# Screening wavevector of a two-valley inversion layer

**Lecturer:** Here is the claim. A thin electron sheet at $T=0$ screens a weak static potential of wavevector $0<q<2k_F$ with

$$\epsilon(q)=1+\frac{q_{TF}}{q},\qquad q_{TF}=\frac{g_sg_v\,m e^2}{4\pi\varepsilon\hbar^2}.$$

Units are SI and $e>0$. The spin and valley degeneracies are $g_s$ and $g_v$, and $m$ is the isotropic in-plane mass. The sheet lies at $z=0$, with silicon filling $z>0$ and oxide filling $z<0$. The symbol $\varepsilon=(\varepsilon_{\rm Si}+\varepsilon_{\rm ox})/2$ is the mean absolute permittivity, so it contains $\varepsilon_0$.

**Student:** The density is missing. Shouldn't more electrons screen better?

**Lecturer:** Let the derivation decide. An external potential energy $U_{\rm ext}\cos qx$ acts on each electron. The density changes by $\nu\cos qx$, and the total potential energy becomes $U\cos qx$. Define

$$\epsilon(q)=\frac{U_{\rm ext}}{U},\qquad \nu=-\Pi(q)\,U .$$

The second definition contains a premise: electrons respond as independent particles to the total electrostatic potential. That is the Hartree approximation.

**Student:** So everything hangs on $\Pi(q)$.

**Lecturer:** On $\Pi(q)$ and on the electrostatics of the sheet. We will find both twice.

## First route: perturbed plane waves and field matching

**Lecturer:** In one valley, with one spin, take plane waves of energy $E_{\mathbf k}=\hbar^2k^2/2m$. The potential $U\cos qx$ couples $\mathbf k$ to $\mathbf k\pm\mathbf q$, each with matrix element $U/2$. To first order the probability density of a state, relative to its uniform value, is

$$1+U\cos qx\left[\frac{1}{E_{\mathbf k}-E_{\mathbf k+\mathbf q}}+\frac{1}{E_{\mathbf k}-E_{\mathbf k-\mathbf q}}\right].$$

Since $E_{\mathbf k\pm\mathbf q}-E_{\mathbf k}=\hbar^2(q^2\pm2qk_x)/2m$, the bracket equals $-(4m/\hbar^2)/(q^2-4k_x^2)$. Summing over the Fermi disk and over the $g_sg_v$ copies gives

$$\Pi(q)=\frac{g_sg_v}{4\pi^2}\,\frac{4m}{\hbar^2}\int_{k<k_F}\frac{d^2k}{q^2-4k_x^2}.$$

**Student:** I object. For $q<2k_F$ the denominator vanishes at $k_x=\pm q/2$, inside the disk. Perturbation theory has no right to those states.

**Lecturer:** Look at which pairs are coupled there. The state $k_x=-q/2+\delta$ is coupled to $k_x=q/2+\delta$ at the same $k_y$. If both are occupied, the first contributes a term proportional to $1/(2q\delta)$ and the second one proportional to $-1/(2q\delta)$. The two cancel. This is as it must be, because the density of a filled set of states depends on the space they span, and mixing among occupied states leaves that space unchanged.

**Student:** And if one is occupied and the other empty?

**Lecturer:** At small $|\delta|$, such pairs occupy a range of $k_y$ proportional to $|\delta|$, next to the Fermi circle. Their contribution from $|\delta|<\eta$ is an integral of $|\delta|\times1/|\delta|$, so it is of order $\eta$ and vanishes with $\eta$. We may therefore cut out symmetric strips around $k_x=\pm q/2$ and let their width go to zero. The integral is a principal value, written $\mathrm P$.

The $k_y$ integration gives the chord length $2\sqrt{k_F^2-k_x^2}$. With $k_x=k_Fx$ and $a=q/2k_F$,

$$\Pi(q)=\frac{g_sg_vm}{2\pi^2\hbar^2}\,J(a),\qquad J(a)=\mathrm P\!\int_{-1}^{1}\frac{\sqrt{1-x^2}}{a^2-x^2}\,dx .$$

**Student:** That still has $a$ in it, and $a$ contains the density.

**Lecturer:** Use $(1-x^2)/(a^2-x^2)=1+(1-a^2)/(a^2-x^2)$ to split the integral:

$$J(a)=\int_{-1}^{1}\frac{dx}{\sqrt{1-x^2}}+(1-a^2)\,\mathrm P\!\int_{-1}^{1}\frac{dx}{(a^2-x^2)\sqrt{1-x^2}} .$$

The first integral is $\pi$. In the second put $u=x/\sqrt{1-x^2}$, so that $dx/\sqrt{1-x^2}=du/(1+u^2)$ and $x^2=u^2/(1+u^2)$. It becomes

$$\mathrm P\!\int_{-\infty}^{\infty}\frac{du}{a^2-(1-a^2)u^2}.$$

For $a<1$ set $b=a/\sqrt{1-a^2}$. The integrand is then proportional to $1/(b^2-u^2)$, with antiderivative $\frac{1}{2b}\ln\left|\frac{b+u}{b-u}\right|$. This vanishes at $u=0$ and at $u\to\pm\infty$, and its values at $b-\eta$ and $b+\eta$ become equal as $\eta\to0$. The same holds at $-b$. The second integral is zero.

**Student:** So $J=\pi$ for every $a$ below 1?

**Lecturer:** Yes, and the density has dropped out:

$$\Pi(q)=\frac{g_sg_vm}{2\pi\hbar^2}\qquad(0<q<2k_F).$$

This is also the density of states per area. The disk holds $n=g_sg_vk_F^2/4\pi$ electrons per area, and with $\mu=\hbar^2k_F^2/2m$ this gives $dn/d\mu=g_sg_vm/2\pi\hbar^2$.

**Student:** Now the field. Which permittivity enters, that of silicon or that of the oxide?

**Lecturer:** Match the fields. A sheet charge $\sigma\cos qx$ produces the potential $\phi_0\cos(qx)\,e^{-q|z|}$. This solves Laplace's equation on both sides, is continuous at $z=0$ and decays away from the sheet. The jump in normal displacement equals the sheet charge:

$$q(\varepsilon_{\rm Si}+\varepsilon_{\rm ox})\phi_0=\sigma\quad\Rightarrow\quad\phi_0=\frac{\sigma}{2\varepsilon q}.$$

The sum of the permittivities appears, and half of it is the mean. For electrons $\sigma=-e\nu$, and the induced potential energy is $-e\phi_0=e^2\nu/(2\varepsilon q)$. Hence

$$U=U_{\rm ext}+\frac{e^2}{2\varepsilon q}\nu=U_{\rm ext}-\frac{e^2\Pi}{2\varepsilon q}U .$$

Solving for the ratio,

$$\epsilon(q)=\frac{U_{\rm ext}}{U}=1+\frac{e^2\Pi}{2\varepsilon q},\qquad q_{TF}=\frac{e^2\Pi}{2\varepsilon}=\frac{g_sg_vme^2}{4\pi\varepsilon\hbar^2}.$$

## Second route: heat kernel and least energy

**Student:** The cancellation of the singular terms still bothers me. Can you get there without a single energy denominator?

**Lecturer:** Yes. Let $H$ be the one-electron Hamiltonian, with $H_0$ its kinetic part. At $T=0$ the density is

$$n(\mathbf r)=g_sg_v\,\langle\mathbf r|\Theta(\mu-H)|\mathbf r\rangle ,$$

where the step function $\Theta$ projects onto states below the chemical potential $\mu=\hbar^2k_F^2/2m$. The cosine has zero average, so at fixed electron number $\mu$ does not shift to first order. Because $H$ is bounded below, for every $\beta>0$

$$\int_{-\infty}^{\infty}d\mu\,e^{-\beta\mu}\,\Theta(\mu-H)=\frac{e^{-\beta H}}{\beta}.$$

So we perturb the smooth operator $e^{-\beta H}$ first and undo the Laplace transform afterwards.

**Student:** Is $\beta$ a temperature here? You promised $T=0$.

**Lecturer:** It is the transform variable conjugate to $\mu$. The electrons stay at $T=0$. The first-order change is

$$\delta e^{-\beta H}=-\int_0^\beta d\tau\,e^{-(\beta-\tau)H_0}\,U\cos(qx)\,e^{-\tau H_0}.$$

For free motion in the plane, the kernel is

$$\langle\mathbf r|e^{-\tau H_0}|\mathbf r'\rangle=\frac{m}{2\pi\hbar^2\tau}\exp\!\left(-\frac{m|\mathbf r-\mathbf r'|^2}{2\hbar^2\tau}\right).$$

The diagonal element contains a product of two such Gaussians, with times $\tau$ and $\beta-\tau$. Their product is a Gaussian in $\boldsymbol\rho=\mathbf r'-\mathbf r$ with variance $s_0^2=\hbar^2\tau(\beta-\tau)/(m\beta)$ per direction. The integral over the potential uses

$$\int d^2\rho\,e^{-\rho^2/2s_0^2}\cos\big(q(x+\rho_x)\big)=2\pi s_0^2\,e^{-q^2s_0^2/2}\cos qx .$$

With $E_q=\hbar^2q^2/2m$ and $\tau=\beta s$, the prefactors combine to

$$\frac{\delta\langle\mathbf r|e^{-\beta H}|\mathbf r\rangle}{\beta}=-U\cos(qx)\,\frac{m}{2\pi\hbar^2}\int_0^1ds\,\frac{e^{-\beta E_qs(1-s)}}{\beta}.$$

**Student:** And $e^{-\beta c}/\beta$ is the transform of a step at $\mu=c$.

**Lecturer:** Exactly the relation we started from, with the number $c$ in place of $H$. Inverting the transform under the $s$ integral gives

$$\Pi(q)=\frac{g_sg_vm}{2\pi\hbar^2}\int_0^1ds\,\Theta\big(\mu-E_qs(1-s)\big).$$

The product $s(1-s)$ is at most $1/4$. If $\mu>E_q/4$, the step function is 1 for all $s$ and the integral is 1. The condition $\mu>E_q/4$ reads $k_F^2>q^2/4$, which is $q<2k_F$.

**Student:** Then what happens on the other side of $2k_F$?

**Lecturer:** The step removes the interval of $s$ between the roots of $s(1-s)=\mu/E_q$. Its length is $\sqrt{1-4\mu/E_q}$, so

$$\Pi(q)=\frac{g_sg_vm}{2\pi\hbar^2}\left[1-\sqrt{1-\left(\frac{2k_F}{q}\right)^2}\,\right]\qquad(q>2k_F).$$

The response now falls with $q$ and depends on density. The simple formula ends at $2k_F$.

**Student:** You still need the field. If you reuse the matching, the second route isn't separate.

**Lecturer:** Start from a point charge $Q$ on the interface. A radial field of equal strength in both half-spaces has a continuous tangential part and no normal part at the interface away from the charge. Gauss's law gives $2\pi r^2(\varepsilon_{\rm Si}+\varepsilon_{\rm ox})\,\mathcal E=Q$, so the potential is $Q/(4\pi\varepsilon r)$ with the mean $\varepsilon$. Superposing the charges of the density wave, the interaction energy of an electron with it is $w\nu\cos qx$, where

$$w=\frac{e^2}{4\pi\varepsilon}\int_0^\infty2\pi J_0(q\rho)\,d\rho=\frac{e^2}{2\varepsilon q}.$$

Here $J_0$ is the Bessel function. The integral is defined with a factor $e^{-\eta\rho}$, which gives $1/\sqrt{q^2+\eta^2}$, followed by $\eta\to0$.

**Student:** And then the same self-consistency equation?

**Lecturer:** No, we minimise an energy. Let $K(\nu)$ be the least kinetic energy per area, measured from that of the uniform gas, among states with density amplitude $\nu$. Independent electrons in a potential $U\cos qx$ minimise $K(\nu)+U\nu/2$, where $1/2$ is the average of $\cos^2qx$. We know that the minimum lies at $\nu=-\Pi U$. Therefore $K'(\nu)=-U/2=\nu/(2\Pi)$, and $K=\nu^2/(4\Pi)$ to second order.

For interacting electrons in the external potential, the Hartree energy per area is

$$F(\nu)=\frac{\nu^2}{4\Pi}+\frac{w\nu^2}{4}+\frac{U_{\rm ext}\nu}{2}.$$

The middle term carries a factor $1/2$ for counting each pair once and another $1/2$ from the average. Setting $F'(\nu)=0$ yields

$$\nu=-\frac{\Pi\,U_{\rm ext}}{1+w\Pi}.$$

Comparison with $\nu=-\Pi U$ gives $U_{\rm ext}/U=1+w\Pi$. Inserting $w$ and $\Pi$ for $q<2k_F$ gives $\epsilon(q)=1+q_{TF}/q$ with the same $q_{TF}$.

## Numbers for the silicon–oxide interface

**Student:** Put in numbers, and tell me which ones you trust.

**Lecturer:** The relative permittivity of silicon is 11.7, the compiled 300 K value of the Ioffe Institute. The model carries it over unchanged to $T=0$. The rest describes a model inversion layer: an assumed oxide permittivity of 4, an assumed in-plane mass of 0.2 free-electron masses, and an assumed valley degeneracy $g_v=$ 2. Spin gives $g_s=2$. The mean relative permittivity is $\kappa=\varepsilon/\varepsilon_0=$ 7.85.

With the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$ and the free-electron mass $m_e$, the result takes the form

$$q_{TF}=\frac{g_sg_v}{\kappa a_0}\frac{m}{m_e}.$$

The model gives $q_{TF}=$ 1.93 nm$^{-1}$, or a length $1/q_{TF}$ of 0.519 nm.

**Student:** What if I use the silicon permittivity on both sides?

**Lecturer:** Then you get 1.29 nm$^{-1}$, which is smaller. The mean is lower than the silicon value, and $q_{TF}$ varies as $1/\varepsilon$.

**Student:** Back to my first complaint. Show me two densities.

**Lecturer:** From $n=g_sg_vk_F^2/4\pi$ we have $k_F=\sqrt{4\pi n/g_sg_v}$. Compare both gases at the common wavevector $q=$ 0.2 nm$^{-1}$, and each at the edge of its own window:

| $n$ (cm$^{-2}$) | $2k_F$ (nm$^{-1}$) | $\epsilon$ at common $q$ | $\epsilon$ at $2k_F$ |
|---|---|---|---|
| 10¹² | 0.354 | 10.6 | 6.43 |
| 4 × 10¹² | 0.709 | 10.6 | 3.72 |

The common $q$ lies below $2k_F$ in both rows, so the third column repeats itself. Added electrons widen the window and leave the screening inside it unchanged.

**Student:** Yet the last column drops for the denser gas.

**Lecturer:** Because its edge lies at a larger $q$, and $q_{TF}/q$ falls with $q$. Both rows have $2k_F<q_{TF}$, so $\epsilon(q)>2$ throughout each window.

How far in $q$ does the simple formula hold for each gas? The plot compares $1+q_{TF}/q$ with $\epsilon(q)$ from the full $\Pi(q)$ at $n=$ 10¹² cm$^{-2}$ and 4 × 10¹² cm$^{-2}$, with $q_{TF}$ fixed at 1.93 nm$^{-1}$. All three curves coincide up to the smaller $2k_F$, where the dilute gas drops below the formula, while the denser gas follows it up to its own $2k_F$.

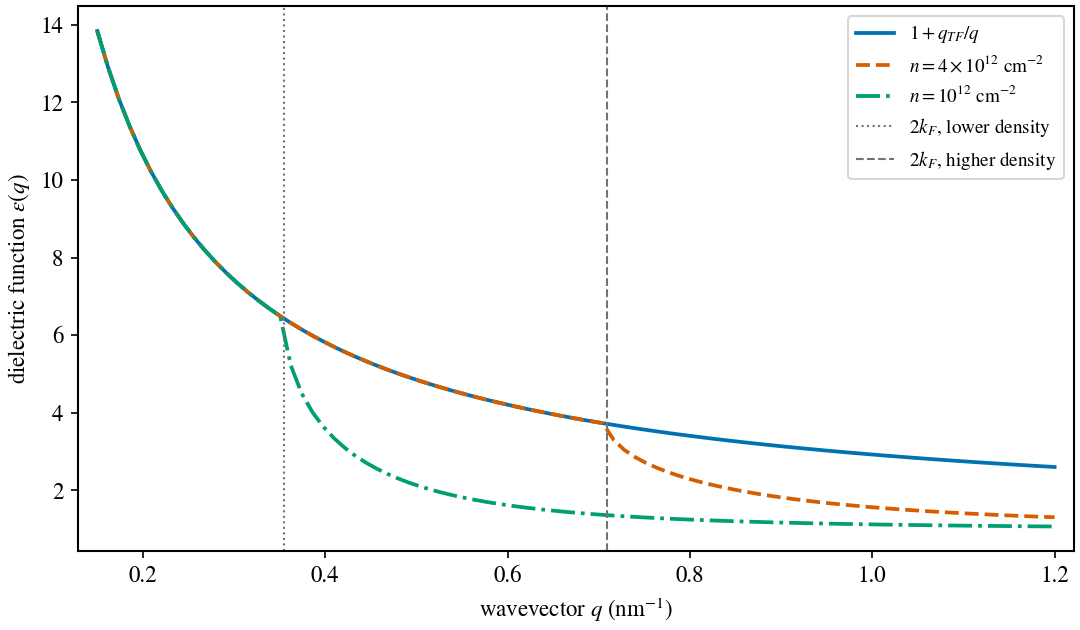

**Student:** One more objection. Two valleys share the same electrons, so each valley is only half full. Why should the second valley help?

**Lecturer:** Within the window, the response of one valley does not depend on its filling. At fixed density, going from one valley to two therefore doubles $\Pi$ and $q_{TF}$. The price is a smaller Fermi disk in each valley: $k_F$, and with it the window, shrinks by $\sqrt2$.

## What each route assumes

**Student:** How independent are the routes, then?

**Lecturer:** The methods differ and the physical model is shared. Both routes assume:

- $T=0$, a static potential, and a response linear in its amplitude;
- a sheet of zero thickness between two uniform half-spaces, with no gate electrode;
- a parabolic, isotropic band in the plane, with $g_sg_v$ equally filled copies;
- a potential that does not mix valleys, so that their density changes add;
- the Hartree approximation, without exchange and correlation, and no disorder.

**Student:** And separately?

**Lecturer:** The first route assumes:

- first-order plane-wave states filled up to $k_F$;
- a principal value at the degenerate pairs, justified by the cancellation between occupied states;
- field matching at the interface, and self-consistency of $U$.

The second route assumes:

- a Hamiltonian bounded below, so that the Laplace transform exists, and an inversion carried out term by term in the perturbation;
- the Gaussian kernel of free motion in two dimensions;
- superposition of point-charge potentials with a convergence factor, and a ground state that minimises the Hartree energy.

**Student:** So where did the density go, in one sentence per route?

**Lecturer:** In the first, the part of the integral that contains $a=q/2k_F$ has principal value zero for $a<1$. In the second, $\mu$ enters through a step function that equals 1 over the whole range of $s$ once $q<2k_F$.